# The Treanor minimum, and why the rise above it cannot be trusted

## Question and conventions

A hydrogen processing plasma has the gas temperature $T_g$ = 500 K and the vibrational temperature $T_v$ = 3000 K. Two things are wanted: the vibrational level with the smallest population, and the mean vibrational energy per molecule.

The molecule is a model of H₂ with a ladder of levels $v=0,1,\dots,14$. The top level, 14, is assumed. Energies are divided by $k_B$, so that they are in kelvin, and are counted from the ground level:

$$E_v = vE - v(v-1)d,\qquad E_{v+1}-E_v = E-2dv .$$

The assumed constants are $E$ = 6000 K and $d$ = 175 K. All numerical results below belong to this model.

Further premises:

- $N_v$ is the number density of level $v$, $N$ is the total density, and $n_v=N_v/N_0$.
- $T_v$ is defined by the first level, $n_1=e^{-E/T_v}$. Electron impact holds $n_1$ at this value.
- Translation and rotation are in equilibrium at $T_g$, with the same rotational partition function for every $v$.
- Molecules gain and lose one vibrational quantum at a time.
- In vibrational-vibrational (V–V) exchange, the partner of an excited molecule is in level 0 or 1. This presumes that these two levels hold most of the gas.

## The attempt (wrong)

**This attempt is wrong, and so is its answer.**

**Line 1.** The exchange reaction is

$$\mathrm{H_2}(v)+\mathrm{H_2}(1)\rightleftharpoons \mathrm{H_2}(v+1)+\mathrm{H_2}(0).$$

From left to right it releases $E-(E-2dv)=2dv$. By detailed balance, the forward rate constant is $e^{2dv/T_g}$ times the backward one.

**Line 2.** Equal forward and backward rates give the step ratio

$$\frac{N_{v+1}}{N_v}=t_v,\qquad t_v=\exp\!\left(-\frac{E}{T_v}+\frac{2dv}{T_g}\right).$$

Multiplying the steps from the ground level upwards gives the Treanor distribution

$$n_v=\exp\!\left(-\frac{vE}{T_v}+\frac{v(v-1)d}{T_g}\right).$$

**Line 3.** This distribution describes every level from 0 to 14.

**Line 4.** The mean vibrational energy per molecule is therefore

$$U=k_B\,\frac{\sum_{v=0}^{14}E_v n_v}{\sum_{v=0}^{14}n_v},$$

which gives $U$ = 4.49 eV. **This is the wrong answer.**

## The symptom

The sum in line 4 is ruled by its last term. The Treanor formula gives $n_{14}$ = 3.19 × 10¹⁵, so the top level holds far more molecules than the ground level.

Levels 0 and 1 together are left with a share of 3.55 × 10⁻¹⁶ of the gas. Yet the exchange model started from the premise that these two levels hold most of it. The answer contradicts the premise from which it was computed.

## The faulty line

Line 3 is at fault. Lines 1 and 2 balance V–V exchange alone. Line 3 applies that balance to the whole ladder, as if no other process moved molecules between levels.

Vibrational-translational (V–T) relaxation does move them. In a collision with any gas molecule, a molecule in level $v+1$ can drop to $v$ and give the energy $E-2dv$ to translation. Let $P_v$ be the rate constant of this drop. Detailed balance at $T_g$ gives the reverse process the constant $P_v b_v$, with

$$b_v=\exp\!\left(-\frac{E-2dv}{T_g}\right).$$

Put the Treanor populations into the net V–T flow from level 14 to level 13:

$$P_{13}N\,(N_{14}-b_{13}N_{13})=P_{13}N\,N_{13}\,(t_{13}-b_{13}).$$

The ratio $t_v/b_v=\exp[E(1/T_g-1/T_v)]$ exceeds 1 whenever $T_v>T_g$. The flow is therefore positive. The V–V terms cancel by construction, so nothing refills level 14, and the population assumed in line 3 is not steady.

## The mended derivation

### Step 1: locate the minimum

With V–V exchange alone, completing the square in the Treanor exponent gives

$$\ln n_v=\frac{d}{T_g}\left[(v-v_*)^2-v_*^2\right],\qquad
\boxed{v_*=\frac12+\frac{E\,T_g}{2d\,T_v}} .$$

For $d>0$ this is a parabola that opens upwards, with its minimum at $v_*$. Here $v_*$ = 3.36. Because the parabola is symmetric about $v_*$, the least populated level is the integer nearest to it, level 3.

The step ratio carries the same information:

$$t_v=\exp\!\left[\frac{2d}{T_g}\left(v-v_*+\tfrac12\right)\right].$$

It exceeds 1 for $v>v_*-\tfrac12$, which here means from the step $3\to4$ upwards. The formula for $v_*$ is correct. It is the minimum of the V–V distribution, and whether the real balance of the model rises beyond it depends on V–T loss.

### Step 2: add V–T loss to the balance

Let $Q_v$ be the rate constant of the V–V reaction from right to left. For $v\ge1$ the net upward flow from $v$ to $v+1$ is

$$J_v=Q_v\left(e^{2dv/T_g}N_1N_v-N_0N_{v+1}\right)+P_vN\left(b_vN_v-N_{v+1}\right).$$

Define the ratio of V–T to V–V loss frequencies of level $v+1$,

$$\xi_v=\frac{P_vN}{Q_vN_0}.$$

Since $e^{2dv/T_g}N_1/N_0=t_v$, the flow becomes

$$J_v=Q_vN_0\left[(t_v+\xi_vb_v)N_v-(1+\xi_v)N_{v+1}\right].$$

### Step 3: solve for the steady state

Levels 2 to 14 obey $dN_v/dt=J_{v-1}-J_v$. The ladder is taken as closed at the top, without dissociation, so $J_{14}=0$. In the steady state $J_{13}=0$ follows, then $J_{12}=0$, and so on down to $J_1=0$. Each step therefore has the ratio

$$\boxed{\frac{N_{v+1}}{N_v}=r_v=\frac{t_v+\xi_vb_v}{1+\xi_v}},\qquad v\ge1,$$

and the populations are

$$n_v=e^{-E/T_v}\prod_{k=1}^{v-1}r_k,\qquad v\ge 2 .$$

The ratio $r_v$ is a weighted mean of $t_v$ and $b_v$. For $\xi_v\to0$ it returns the Treanor step, and for $\xi_v\to\infty$ it becomes the Boltzmann step at the gas temperature. Since $b_v<t_v$, any V–T loss makes $r_v$ smaller than $t_v$. The Treanor formula then overstates every level from 2 upwards, by a factor that grows with $v$.

### Step 4: test whether the population rises

From the expression for $r_v$,

$$1-r_v=\frac{\xi_v(1-b_v)-(t_v-1)}{1+\xi_v}.$$

The population rises from $v$ to $v+1$ if and only if

$$t_v-1>\xi_v(1-b_v).$$

This inequality replaces line 3. Passing $v_*$ makes the left side positive, but a rise also requires the left side to beat the loss term on the right.

## The size of the error

The loss ratio is modelled as $\xi_v=A\,e^{\beta v}$, with the assumed values $A$ = 0.01 and $\beta$ = 1.5. At the first step beyond the minimum, $3\to4$, the two sides of the test are:

- gain: $t_3-1$ = 0.105
- loss: $\xi_3(1-b_3)$ = 0.900

The loss wins, and the population goes on falling. The same holds at every other step: the largest of the ratios $r_1,\dots,r_{13}$ is $r_3$ = 0.582, which is below 1. In this model the rising branch is absent.

| Level $v$ | $n_v$, Treanor | $n_v$, with V–T loss | Overstated by the factor |
|---|---|---|---|
| 1 | 0.135 | 0.135 | 1 |
| 2 | 0.0369 | 0.0353 | 1.04 |
| 3 | 0.0202 | 0.0161 | 1.25 |
| 4 | 0.0224 | 0.00938 | 2.38 |
| 6 | 0.223 | 9.75 × 10⁻⁴ | 229 |
| 8 | 36.6 | 5.46 × 10⁻⁶ | 6.70 × 10⁶ |
| 14 | 3.19 × 10¹⁵ | 4.89 × 10⁻¹⁶ | 6.54 × 10³⁰ |

With the mended populations, the energy sum of line 4 gives

- mended mean energy: 0.132 eV per molecule
- wrong mean energy: 4.49 eV per molecule
- error: too large by a factor of 33.9

Levels 0 and 1 now hold a share of 0.945 of the gas, in agreement with the premise about exchange partners. The symptom has gone.

## How the loss strength sets the cut-off

The absence of a rise follows from the assumed loss strength. Keep $\beta$ and lower the prefactor to an assumed $A$ = 0.001. The step ratios around the minimum are then:

| Step | $r_v$ |
|---|---|
| $2\to3$ | 0.538 |
| $3\to4$ | 1.01 |
| $4\to5$ | 1.59 |
| $5\to6$ | 1.60 |
| $6\to7$ | 0.992 |
| $7\to8$ | 0.488 |

The minimum at level 3 survives, and the population rises up to level 6. From there on every ratio is below 1, and the population falls to the top of the ladder. The rise is a hump of finite width, whereas the Treanor formula continues it to level 14.

The plot below shows the populations $n_v$ up to level 8 for both loss strengths, at $T_g$ = 500 K, $T_v$ = 3000 K and $\beta$ = 1.5, with the Treanor formula drawn as a continuous function of $v$. The Treanor curve turns upwards beyond its minimum, while the points for $A$ = 0.001 form a low hump that peaks at level 6. The points for $A$ = 0.01 fall at every step.

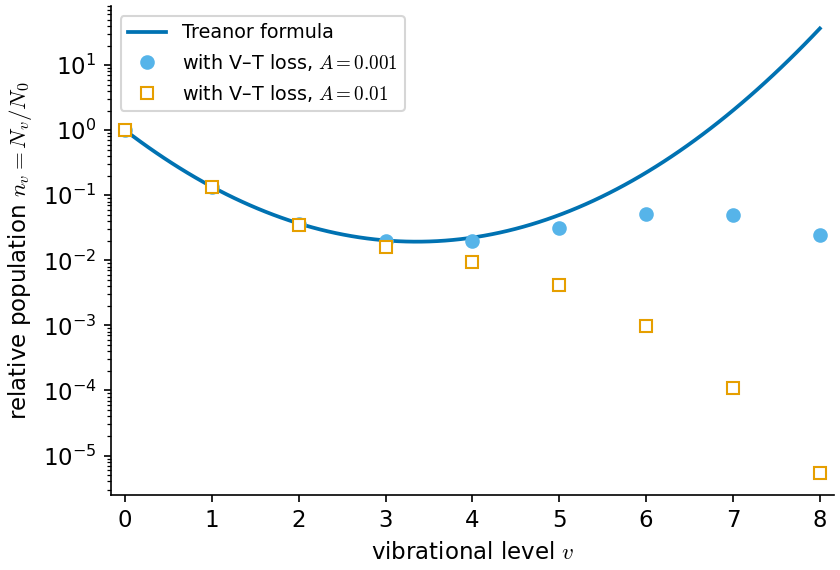

A calculation for this model therefore runs in three steps:

1. Find $v_*$ from $E$, $d$, $T_g$ and $T_v$.
2. Compare $t_v-1$ with $\xi_v(1-b_v)$ at each step above it.
3. Form all averages with the ratios $r_v$, and check that levels 0 and 1 still hold most of the gas.